Hi Nomvula,

Buy the polariser that leaks 0.1 %, not the 0.01 % one, and put the difference towards setting the wafer angle. With a mount that is only good to 1°, the better polariser would have almost nothing to improve.

The map below is calculated for a flat 250 µm silicon wafer that warms by 1 K between the reference and sample scans. Light bouncing between its two faces leaves ripples in the spectrum, and the warming shifts them, so they don't divide out. The map compares that false signal with the Si–H band we want, taken from a model surface layer. Zero on the horizontal axis is the Brewster angle, about 74° for silicon, where p-polarised light (electric field in the plane of incidence) isn't reflected. The vertical axis is the share of s-polarised light, which still reflects strongly there.

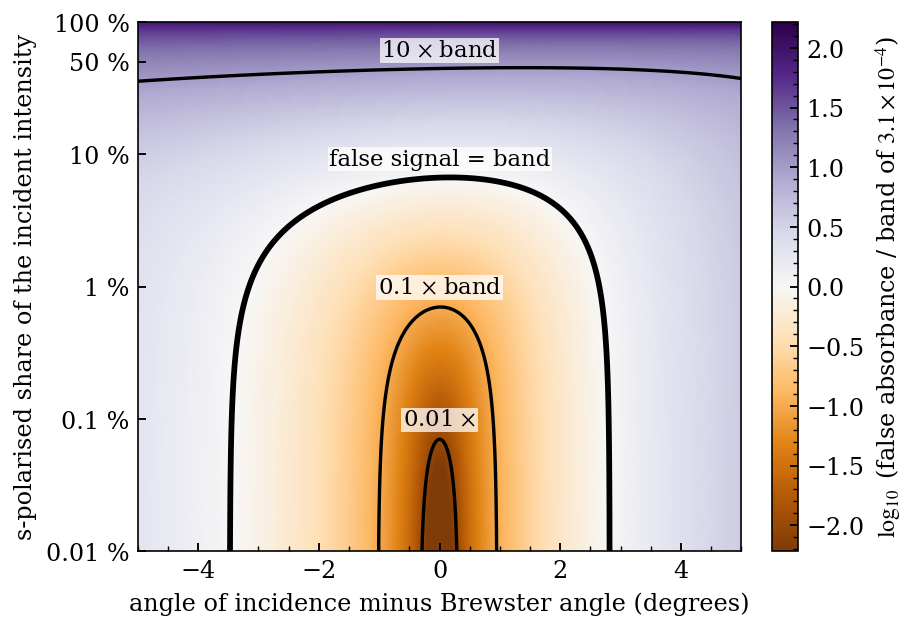

Start with the polariser. Go up the middle of the map and look at the tops of the three arches. They lie near 0.07 %, 0.7 % and 7 %, so ten times the leakage gives ten times the false signal. At perfect alignment, a 0.1 % leak therefore costs

$$0.1\times\frac{0.1}{0.7}\approx 0.014$$

of the band. The 0.01 % model would bring that down to about 0.0014.

Now the angle. Along the bottom edge, where leakage hardly counts, the innermost arch stands about 0.3° from the centre and the next one about 1°. Here a tenfold signal takes only about three times the angle, so the false signal grows roughly as the square of the error. The reflected amplitude passes through zero at the Brewster angle and grows in proportion to the error; the reflected intensity, which sets the ripple, goes as its square.

The two contributions add, which gives us these options, as fractions of the band:

| Polariser leak | Angle error | False signal |
|---|---:|---:|
| 0.1 % | 1° | 0.10 + 0.014 ≈ 0.11 |
| 0.01 % | 1° | 0.10 + 0.001 ≈ 0.10 |
| 0.1 % | 0.5° | 0.025 + 0.014 ≈ 0.04 |

Halving the angle error does far more than cutting the leakage tenfold. The two contributions only become equal at an error of about 0.35°. If we can hold the angle well inside that, the 0.01 % polariser starts to earn its price.

Please don't save money by going to a 1 % polariser, though. Follow the 1 % level across the map: it passes just above the "0.1 × band" arch, so no angle would get us below a tenth of the band. And leaving the polariser out is hopeless. Unpolarised light is the 50 % level, which stays above the "10 × band" line over the whole width of the map. Up there, turning the wafer by a few degrees barely matters.

For the mount specification, use the thick line, where the false signal is as large as the band. Read off where its two legs meet the bottom edge. They aren't equally far from zero, so take the nearer one as the error we must never reach. It also tells you which way to lean if the angle can't be set exactly: towards the side with more room.

One more request for the mount: it must lock. The map assumes that both scans are taken at the same angle. If the wafer sat at the Brewster angle for the reference and 1° above it for the sample, even pure p-light would give a false signal of about $2.8\times10^{-4}$ in absorbance, against a band of $3.1\times10^{-4}$. A steady 1° error costs us a tenth of the band; a 1° slip between scans costs nearly all of it.

Best,
Tomasz